The question. A boron superlattice in silicon, of period Λ = 10 nm, is annealed for 100 s. The decay of its fundamental Fourier mode, of wavenumber k = 2π/Λ, is computed once with explicit trapping and release and once with local equilibrium imposed between them. By how much does local equilibrium overestimate the decay rate, and how does this error respond to a change of the period, the reaction rates or the grid?

On the premises. Boron is either immobile, with concentration S, or part of a mobile boron-interstitial pair, with concentration M. Immobile atoms are released at the rate g. Pairs diffuse with the coefficient Dₘ and are trapped at the rate r. The three coefficients are positive, uniform, constant in time and independent of the boron concentration. There is no drift or clustering, and the boundaries are periodic:

∂M/∂t = Dₘ ∂²M/∂x² − rM + gS,  ∂S/∂t = rM − gS.  (1)

Define L = √(Dₘ/r), u = L²k² and ε = g/r. We assume Dₘ = 40 nm²/s, r = 10 s⁻¹ and g = 0.01 s⁻¹, so all results below belong to this model. The values give L = 2 nm, u = 1.579 and ε = 0.001.

On what local equilibrium replaces. By (1), the total C = M + S obeys ∂C/∂t = Dₘ ∂²M/∂x². Imposing rM = gS sets M = εC/(1 + ε) and leaves one diffusion equation with D = Dₘε/(1 + ε). Its mode k decays at the rate

sₑ = Dk² = gu/(1 + ε).  (2)

On the two rates of the full model. Inserting M and S proportional to exp(ikx − st) into (1) gives (Dₘk² + r − s)(g − s) = rg. With σ = s/r this reads P(σ) = σ² − (1 + u + ε)σ + εu = 0, so

s± = (r/2){1 + u + ε ± √[(1 + u + ε)² − 4εu]}.  (3)

The sum and product of the roots are positive. Also P(ε) = −ε and P(1 + ε) = −u are negative, so ε and 1 + ε lie between the roots. Hence 0 < s₋ < g and s₊ > r + g for every k > 0. The slow rate has the ceiling g, whereas sₑ grows without bound as k².

On the size of the error. Define it relative to the slow rate, E = sₑ/s₋ − 1. The product s₊s₋ = rgu and the sum s₊ + s₋ = r(1 + u + ε) give

E = s₊/(r + g) − 1 = (u − s₋/r)/(1 + ε).  (4)

The first form shows that E > 0, that is, s₋ < sₑ. Putting 0 < s₋ < sₑ into the second form gives

u/(1 + ε)² < E < u/(1 + ε).  (5)

For r ≫ g the bounds close on u, and to leading order in ε

s₋ ≈ gL²k²/(1 + L²k²),  sₑ ≈ gL²k²,  E ≈ L²k².  (6)

Thus r ≫ g does not by itself make the error small: L²k² must be small as well. Inserting s₋ from (6) into (4) gives the next order,

E = u[1 − ε(2 + u)/(1 + u)] + O(ε²).  (7)

On the meaning of the denominator. A released atom stays mobile for a time τ with probability density r exp(−rτ), and its mean square displacement in one such flight is 2L². Diffusion for a time τ multiplies its mean contribution to the mode by exp(−Dₘk²τ), which averages over τ to 1/(1 + u). For r ≫ g flights occur at the rate g, and each removes the fraction u/(1 + u). The product is s₋ in (6). Local equilibrium replaces this fraction, which is less than 1, by its first-order term u.

On the weight of the fast rate. Let the profile start with rM = gS, and let A be the amplitude of the mode of C divided by its initial value. Then A = 1 and dA/dt = −sₑ at t = 0, which fixes

A = (1 − w) exp(−s₋t) + w exp(−s₊t),  w = (sₑ − s₋)/(s₊ − s₋).  (8)

Here w = 3.74 × 10⁻⁴ and 1/s₊ = 38.8 ms, so the slow term governs the anneal. Its rate is s₋ = 0.00612 s⁻¹, against sₑ = 0.0158 s⁻¹. Local equilibrium predicts the amplitude Aₑ = exp(−sₑt).

On predicting a response. Let a change multiply g by a and L²k² by b, and let u keep its reference value. By (6), E is multiplied by b, sₑ by ab, and s₋ by

f = ab(1 + u)/(1 + bu).  (9)

The period is doubled. A flight now spans a smaller part of the period, so both rates and the error fall. With a = 1 and b = 1/4, sₑ drops to a quarter and E to 0.395. The slow rate drops less, with f = (1 + u)/(4 + u) = 0.462. By (5), any period above 2πL/√E₀ keeps the error below a tolerance E₀; for E₀ = 0.1 this length is 39.7 nm.

The period is halved. With a = 1 and b = 4, sₑ quadruples and E rises to 6.32. The slow rate rises too, but its ceiling g limits the gain to less than a factor of 1.63. Equation (9) predicts f = 1.41. Since (1) is linear, the second harmonic of the original superlattice has these same rates.

At which periods does local equilibrium fail? The plot shows s₋ from (3) and sₑ from (2) against Λ on logarithmic axes, with Dₘ = 40 nm²/s, r = 10 s⁻¹ and g = 0.01 s⁻¹ held fixed, so the gap between the curves measures the ratio 1 + E. The rates merge at long periods and differ by a factor of about 2 at Λ = 2πL = 12.6 nm, where u = 1; at shorter periods s₋ levels off below its ceiling g, while sₑ keeps growing as 1/Λ².

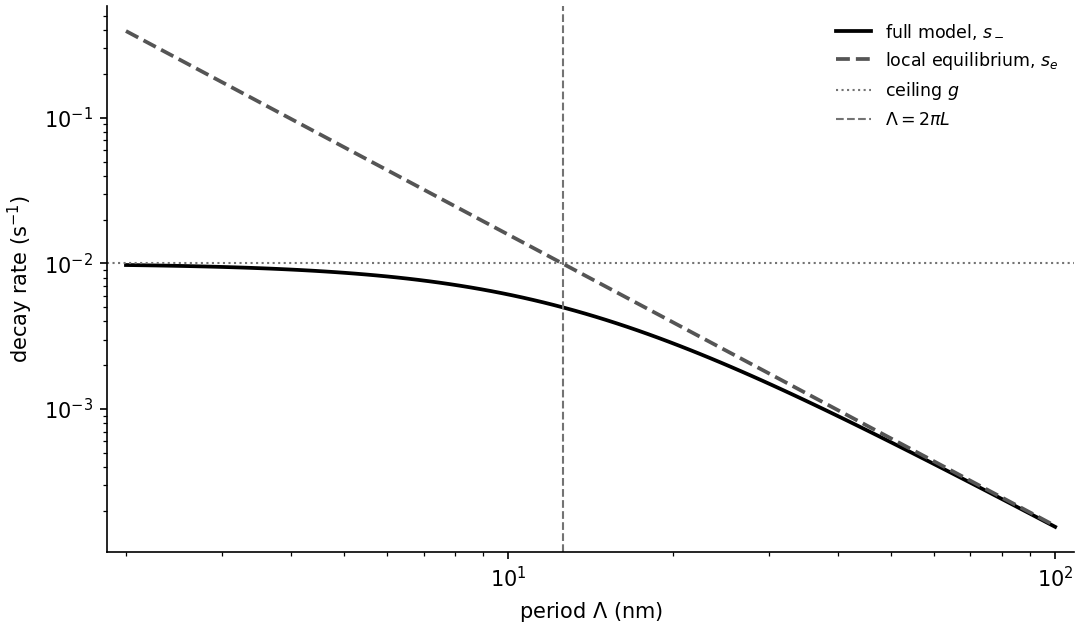

The release rate is raised tenfold. If g is taken proportional to the self-interstitial concentration, with r and Dₘ fixed, this is a tenfold supersaturation. Flights become more frequent and keep their length: a = 10 and b = 1. Both rates rise tenfold and E is unchanged at leading order. The term in ε in (7) predicts a small decrease of E, by 0.020.

The trapping rate is quadrupled. Pairs are caught sooner and L is halved, so a = 1 and b = 1/4. The predictions are those for the doubled period, f = 0.462 and E ≈ 0.395, because L and Λ enter (6) through their ratio.

Both reactions are made four times faster. Now ε, D and sₑ stay fixed, so the local-equilibrium solution does not respond. In the full model a = 4 and b = 1/4: E falls to 0.395 and the decay speeds up, with f = 4(1 + u)/(4 + u) = 1.85. As the common factor grows without limit, L²k² tends to zero at fixed ε, and (5) shows that s₋ tends to sₑ.

On the calculated responses. Equations (2), (3) and (8), with no expansion in ε, give the following. Factors refer to the reference case, and amplitudes to the end of the anneal.

Case | factor on sₑ | factor on s₋ | E | A | Aₑ
Reference | 1 | 1 | 1.577 | 0.542 | 0.206
Λ doubled | 0.2500 | 0.4621 | 0.3941 | 0.754 | 0.674
Λ halved | 4.000 | 1.410 | 6.309 | 0.421 | 0.00182
g × 10 | 9.911 | 9.986 | 1.557 | 0.00220 | 1.62 × 10⁻⁷
r × 4 | 0.2502 | 0.4623 | 0.3946 | 0.753 | 0.674
g and r × 4 | 1.000 | 1.848 | 0.3941 | 0.322 | 0.206

Every predicted sign is confirmed. The factors on s₋ agree with (9) within 1 percent, and the errors agree with L²k² within 2 percent.

On rate error and amplitude error. Once the fast term of (8) has decayed, Aₑ/A = exp(−Es₋t)/(1 − w). The amplitude error therefore depends on the accumulated decay s₋t as well as on E. Raising g tenfold lowers E by just 0.019, yet it takes Aₑ/A from 0.381 to 7.4 × 10⁻⁵.

The grid is coarsened. Sample cos kx at the nodes x = jh, with j an integer and spacing h ≤ Λ/2, and keep time continuous. The three-point second difference multiplies the mode by −(4/h²) sin²(kh/2) in place of −k². The local-equilibrium rate becomes qsₑ, and its error against the continuum slow rate is

Eₕ = q(1 + E) − 1,  q = [sin(kh/2)/(kh/2)]² = 1 − k²h²/12 + O(k⁴h⁴).  (10)

Since q < 1, the grid error opposes the model error, and Eₕ ≈ u − (1 + u)k²h²/12 for small kh and ε. For h = 1 nm and 2.5 nm this predicts 1.49 and 1.05; the unexpanded form of (10) gives 1.49 and 1.09. The factor q decreases monotonically to 4/π² at h = Λ/2, where Eₕ = 0.044 is still positive. In the reference case, where E exceeds π²/4 − 1, local equilibrium thus overestimates the rate on every grid with h ≤ Λ/2, and refining the grid raises the error toward E = 1.58.